# Where does the Fermi level settle?

A half-filled dimerized chain, modelled with fixed one-electron levels, has a 1.2 eV gap. Its occupations are smeared over a width $\sigma=0.3$ eV, either with a Gaussian ($N=0$) or with the first-order Methfessel–Paxton function ($N=1$). "Electrons" are the summed occupations of the conduction band, and "holes" are the summed deficits of the valence band. The total electron number is correct when the two are equal.

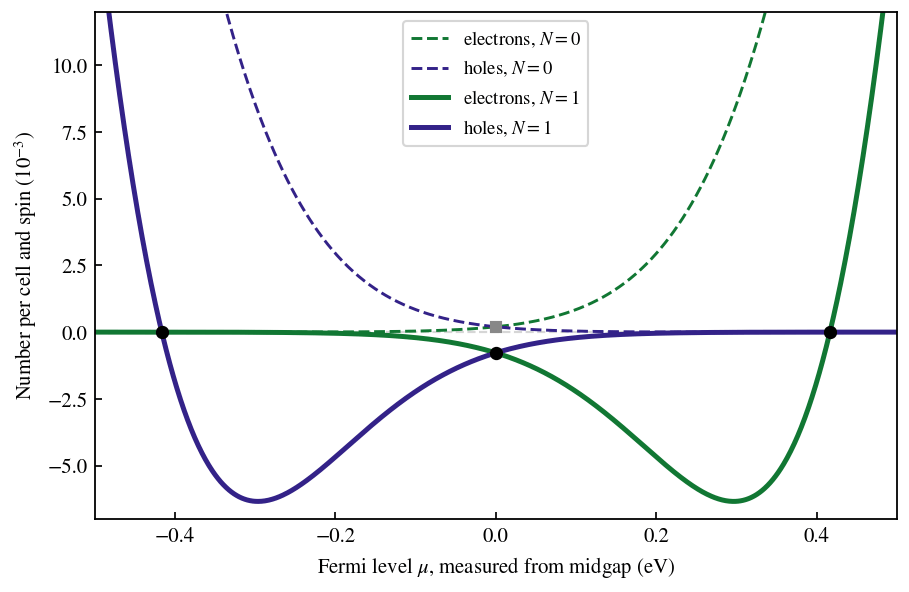

**The dashed pair** shows how to read the balance. Green above blue means too many electrons; green below blue means too few. The grey square marks the only balance point.

**The solid pair** adds negative counts. For $N=1$, a state more than $0.84\sigma$ above the Fermi level $\mu$ has a slightly negative occupation. These occupations are quadrature weights, not probabilities. Black dots mark the balance points.

**The vertical order of the solid curves** now sets a direction. A solver uses $N=1$ and starts at $\mu=+0.1$ eV. In small steps, it raises $\mu$ when there are too few electrons and lowers it when there are too many.

**Where does it settle?**

**A.** At the central black dot, the balance point required by symmetry.

**B.** At the minimum of the solid green curve, where the conduction-band count stops responding to $\mu$.

**C.** At the right-hand black dot.

**D.** Nowhere in the plotted range: it runs past the right edge, further towards the conduction band.

## Answer: C

At $+0.1$ eV, solid green lies below solid blue. Electrons are missing, so the solver raises $\mu$. Follow the two curves to the right: their order stays the same until the right-hand dot, where it reverses. Beyond that dot the solver lowers $\mu$, so the dot attracts it from both sides.

The zero count there does not mean an empty conduction band. The band edge, at $+0.6$ eV, is only about 0.18 eV above $\mu$, while occupations turn negative at $0.84\sigma\approx0.25$ eV above it. States in the lowest 0.07 eV of the band therefore have positive occupations, which cancel the negative ones higher up.

**Why A fails.** Symmetry guarantees a balance point at midgap, but not that the solver approaches it. Just to the right of the central dot, electrons are missing and $\mu$ is pushed up; just to the left, there are too many and it is pushed down. Both steps lead away. Option A would be right for the dashed curves, whose order at $+0.1$ eV is the opposite.

**Why B fails.** The solver responds to the difference between the curves, not to the slope of one of them. At the green minimum that difference is close to its largest, so the push upward is still on.

**Why D fails.** Past the minimum, the green curve climbs steeply as states near the band edge gain positive occupation. It overtakes blue inside the plotted range, and the push changes sign.

## What the enclosed area adds

The space between the solid curves also ranks the solutions. Let $h$ be electrons minus holes. The free energy $\mathcal F$ that belongs to this smearing (band energy minus an entropy-like term) obeys $d\mathcal F=\mu\,dh$. Since $h=0$ at both dots, integration by parts gives

$$\mathcal F_{\text{right}}-\mathcal F_{\text{centre}}=-\int_{\text{centre}}^{\text{right}}h\,d\mu .$$

This is the area enclosed by the solid curves between the two dots. Treat it as a triangle with a base of 0.42 eV and a height equal to the depth of the green minimum. Half the base times the height gives about 1.3 meV per cell and spin. The true area bulges beyond the triangle, mostly on the right, and full integration gives 1.5 meV.

The solver has therefore moved away from the solution with the lower free energy and settled on one with a higher free energy. This is no accident. A dot attracts the solver when $h$ is negative on its left and positive on its right, and the same integral then places any neighbouring dot lower in $\mathcal F$. When there are several crossings, a code that wants the minimum must look among those that repel this solver; here that is the central dot.